Substrate consumption in displacement-initiated metal growth

A metal halide can be reduced to metal by the substrate itself. The substrate supplies the electrons, its atoms leave as a volatile halide, and the metal takes their place. The problems below derive how much substrate a given metal film costs, where the film surface ends up, and what a mass reading shows. The last problem applies the results to WF₆ on germanium, with germanium leaving as GeF₄.

Symbols and conventions

M is the metal, S the substrate element and X the halogen.
n is the oxidation state of M in the halide MXₙ.
z is the oxidation state in which S leaves, as SX_z.
h_M is the thickness of the metal film. h_S is the thickness of substrate removed, counted positive.
Ω_M and Ω_S are volumes per atom. V_M = N_A Ω_M and V_S = N_A Ω_S are the molar volumes, each per mole of atoms.
r = h_S/h_M is the consumed-to-deposited thickness ratio.

Premises

(i) S starts as the element, in oxidation state 0. The film is pure M, also in oxidation state 0. X has oxidation state −1 in both halides.
(ii) All halogen released by the metal leaves bound to S, and no substrate is lost in any other way.
(iii) Film growth and substrate removal are uniform over the same flat area A.

Problem 3 lets S leave in two oxidation states, and Problem 6 adds a second reducing agent. The other premises stay in force throughout.

PROBLEM 1. Counting atoms

How many substrate atoms leave for each metal atom deposited?

Solution

Write the reaction with unknown coefficients:

a MXₙ + b S → c M + d SX_z

Each element must balance.

M: a = c
S: b = d
X: n a = z d

The first two lines remove c and d. The third then reads n a = z b, so

b/a = n/z.

The overall scale stays free. With a = z the balanced equation is

z MXₙ + n S → z M + n SX_z.

Counting electrons gives the same answer. Each metal atom goes from +n to 0 and takes up n electrons. Each substrate atom goes from 0 to +z and gives up z electrons. For N_M deposited and N_S removed atoms, the electrons given equal the electrons taken:

z N_S = n N_M, so N_S/N_M = n/z.

This form also shows which way up the fraction goes. A substrate atom that gives more electrons (larger z) does more of the work, so fewer such atoms are needed.

PROBLEM 2. From atoms to thickness

Turn the atom ratio into the thickness ratio r.

Solution

On the area A, the film has volume A h_M and contains N_M atoms of volume Ω_M each. The removed layer has volume A h_S and contained N_S atoms of volume Ω_S each. Hence

h_M = N_M Ω_M/A
h_S = N_S Ω_S/A.

Divide the second line by the first. The area cancels:

r = (N_S/N_M)(Ω_S/Ω_M).

Insert N_S/N_M = n/z from Problem 1. Since V_S/V_M = Ω_S/Ω_M, the Avogadro constant cancels as well:

r = h_S/h_M = (n/z)(V_S/V_M).

This is the central result. The first factor counts electrons, the second converts atoms to volume.

If the film contains voids, take Ω_M as the film volume divided by the number of metal atoms, voids included. The derivation then goes through unchanged. At a fixed number of metal atoms, voids make h_M larger and leave h_S as it is, so they lower r.

PROBLEM 3. Two leaving states at once

Suppose some substrate atoms leave in state z₁ and the rest in state z₂. What replaces n/z if you know

(a) the fraction y of the removed substrate atoms that leave in state z₁?
(b) the fraction φ of the transferred halogen that leaves in SX_z₁?

Solution

(a) The removed atoms give up N_S [y z₁ + (1 − y) z₂] electrons in total. Setting this equal to n N_M gives

N_S/N_M = n/[y z₁ + (1 − y) z₂].

Here z is replaced by its arithmetic mean over the removed atoms.

(b) The metal releases n N_M halogen atoms. Of these, φ n N_M leave in SX_z₁ and carry away φ n N_M/z₁ substrate atoms. The others carry away (1 − φ) n N_M/z₂. Adding the two:

N_S/N_M = n [φ/z₁ + (1 − φ)/z₂].

Here 1/z is replaced by its mean over the halogen atoms.

The two answers agree when both fractions describe the same gas. A fraction y of the atoms carries the halogen fraction

φ = y z₁/[y z₁ + (1 − y) z₂],

and inserting this in (b) returns (a).

The same number used for the wrong fraction gives a different result. Take n = 6, z₁ = 4 and z₂ = 2. With y = 1/2, the mean state is 3 and N_S/N_M = 2. With φ = 1/2, N_S/N_M = 6 (1/8 + 1/4) = 9/4. State which fraction you mean before you insert it.

In either case, multiply N_S/N_M by V_S/V_M to get r.

PROBLEM 4. Where is the film surface?

Put x = 0 at the original substrate surface, with x positive away from the substrate. Where does the top of the film lie? What does a step measured against an inert neighbouring area tell you?

Solution

The substrate now ends at x = −h_S. The film sits on it, so its top is at

x_top = −h_S + h_M = h_M (1 − r).

There are three cases.

r < 1: the top lies above the original surface.
r = 1: the top is flush with it.
r > 1: the top lies below it, although metal has been deposited.

From Problem 2, r = 1 means V_S/V_M = z/n.

Let the neighbouring area neither grow nor recede, so that its surface stays at x = 0. The measured step is then u = x_top, with its sign. Solving for the thickness gives

h_M = u/(1 − r), for r ≠ 1.

For r > 1, both u and 1 − r are negative and h_M comes out positive. For r = 1, the step is zero at every film thickness, so it carries no information about h_M.

PROBLEM 5. What does the mass change show?

Let m_M and m_S be the atomic masses. Find the mass change per area, Δμ. What thickness would you infer if you read all of it as deposited metal?

Solution

The film adds h_M/Ω_M metal atoms per area. The substrate loses h_S/Ω_S atoms per area. Therefore

Δμ = m_M h_M/Ω_M − m_S h_S/Ω_S.

This line is a count of atoms present and atoms missing. It holds for any h_M and h_S.

For pure displacement, h_S/Ω_S = (n/z) h_M/Ω_M, and so

Δμ = (h_M/Ω_M)[m_M − (n/z) m_S].

You can check this from the gas side. For each metal atom deposited, one molecule of mass m_M + n m_X is taken up, and n/z molecules of mass m_S + z m_X leave. The difference is

m_M + n m_X − (n/z)(m_S + z m_X) = m_M − (n/z) m_S.

The halogen mass cancels, as it must when no halogen stays behind.

Reading the whole change as metal gives the apparent thickness h_app = Δμ Ω_M/m_M, so

h_app/h_M = 1 − (n/z)(m_S/m_M).

This ratio contains no volumes. It depends on the oxidation states and the atomic masses.

PROBLEM 6. Displacement that fades out over the cycles

Now add a gaseous coreactant that also reduces the halide and does not attack the substrate. Its by-products leave as gas. Each cycle deposits a metal thickness g. In cycle k = 1, 2, 3, …, the substrate supplies the share q^(k−1) of the electrons, with 0 < q < 1, and the coreactant supplies the rest. The first cycle is thus pure displacement. Find the substrate consumed after N cycles and the path of the film surface.

Solution

In cycle k, the substrate supplies a share q^(k−1) of the electrons that pure displacement would need. The number of substrate atoms removed is reduced by the same factor, so cycle k consumes the thickness r g q^(k−1). Summing the geometric series:

h_S(N) = r g (1 + q + … + q^(N−1)) = r g (1 − q^N)/(1 − q).

As N grows, q^N goes to zero and the consumption approaches the bound

h_S(∞) = r g/(1 − q).

The film keeps growing as N g, while the substrate loss stays below this bound. The overall ratio h_S(N)/(N g) therefore falls towards zero. The ratio r of Problem 2 describes the part of the film reduced by the substrate, not the whole film.

The surface lies at

x_top(N) = N g − r g (1 − q^N)/(1 − q).

Cycle k moves it by g [1 − r q^(k−1)]. If r ≤ 1, no cycle lowers the surface. If r > 1, cycle k lowers it as long as r q^(k−1) > 1, which means

k − 1 < ln r/ln(1/q).

The number of cycles that lower the surface is therefore ln r/ln(1/q), rounded up to a whole number. After them the surface rises. Since the loss is bounded and N g is not, the surface finally passes x = 0 and stays above it.

PROBLEM 7. WF₆ on germanium, leaving as GeF₄

Apply the results to tungsten growth from WF₆ on germanium, with GeF₄ as the leaving species.

(a) Balance the reaction.
(b) Find r.
(c) How much substrate does a tungsten film of 5 nm cost if it forms by displacement alone, and where is its top?
(d) In another displacement-only run, the film top lies 3 nm below an inert neighbouring area. How thick is the film?
(e) What does the mass change show for the film in (c)?
(f) What changes in a run of 20 cycles with a coreactant, as in Problem 6?

Model data: the volumes per atom are assumed to be Ω_S = 23 Å³ for the substrate and Ω_M = 16 Å³ for the film. All thicknesses below that use them are results of this model. For another pair of volumes, repeat step (b) with your own values.

Solution

(a) Tungsten goes from +6 to 0, so n = 6. Germanium goes from 0 to +4, so z = 4. The atom ratio is n/z = 6/4 = 3/2, and in whole numbers

2 WF₆ + 3 Ge → 2 W + 3 GeF₄.

Check: 12 fluorine atoms on each side, and 12 electrons passed from three germanium atoms to two tungsten atoms.

(b) The thickness ratio is

r = (3/2)(Ω_S/Ω_M) = (3/2)(23/16) = 2.16.

Each nanometre of metal formed by displacement costs 2.16 nm of substrate. Two factors contribute: more than one substrate atom leaves per metal atom, and in this model each of them occupies more volume than a metal atom.

(c) The consumed thickness is

h_S = r h_M = 2.16 × 5 nm = 10.8 nm.

The top of the film is at

x_top = h_M (1 − r) = −5.78 nm.

The negative sign means that the film lies wholly below the original surface. By Problem 4, this happens whenever Ω_S/Ω_M exceeds z/n = 2/3, so the sign does not hinge on the precise volumes chosen.

(d) The step is u = −3 nm. Then

h_M = u/(1 − r) = 2.59 nm.

The substrate has receded by r h_M = 5.59 nm. The difference between recession and film thickness is the measured depth of 3 nm.

(e) Take the atomic masses 183.84 amu for W and 72.63 amu for Ge. The apparent thickness is the fraction

h_app/h_M = 1 − (3/2)(72.63/183.84) = 0.407

of the true one. For the film in (c), the mass change is Δμ = 3.89 × 10⁻⁵ kg/m². Read as metal alone, it would suggest 2.04 nm instead of 5 nm. The fraction itself does not depend on the assumed volumes.

(f) Assume a growth per cycle of g = 0.3 nm and a fading factor of q = 0.8. After 20 cycles:

Film thickness: N g = 6 nm
Substrate consumed: h_S = 3.20 nm
Bound for many cycles: r g/(1 − q) = 3.23 nm
Film top: x_top = 2.80 nm

The consumption has reached 98.8 % of its bound. The overall ratio of consumed substrate to film is 0.533, below the displacement value r = 2.16, because the coreactant supplied part of the electrons.

The surface first sinks. The number of sinking cycles is ln r/ln(1/q) = 3.44, rounded up to 4. At that point the top is 0.710 nm below the original surface. It then rises, and it is above the original surface from cycle 10 onwards.

The number of cycles N runs along the horizontal axis of the plot, which shows the positions of the film top and of the substrate surface beneath it, with g = 0.3 nm, q = 0.8 and r = 2.16 held fixed; only whole values of N correspond to completed cycles. The film top dips below the original surface and then climbs past it, while the substrate surface levels off at its bound. The vertical distance between the two curves is the film thickness N g.

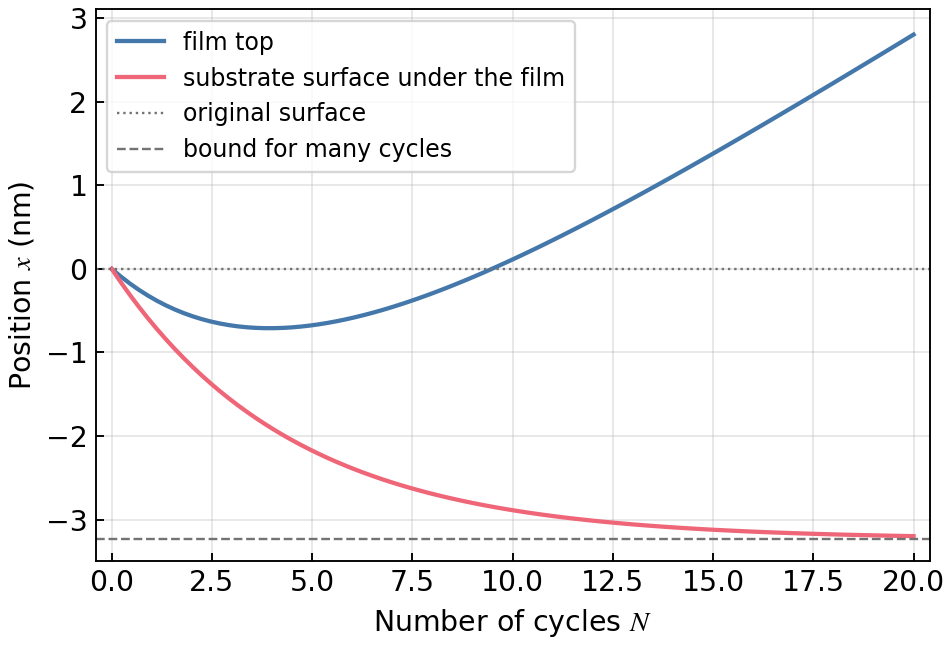

The mass change follows from the general line in Problem 5, with h_M = N g and the consumed thickness just found. Read as metal alone, it would suggest 5.12 nm for the film of 6 nm. The relative error is smaller than in (e), since less substrate is lost per metal atom.

Result for this system: with WF₆ reduced by germanium that leaves as GeF₄,

h_S/h_M = (3/2)(V_Ge/V_W),

where h_M is the thickness of the metal reduced by the substrate and V is the molar volume per mole of atoms.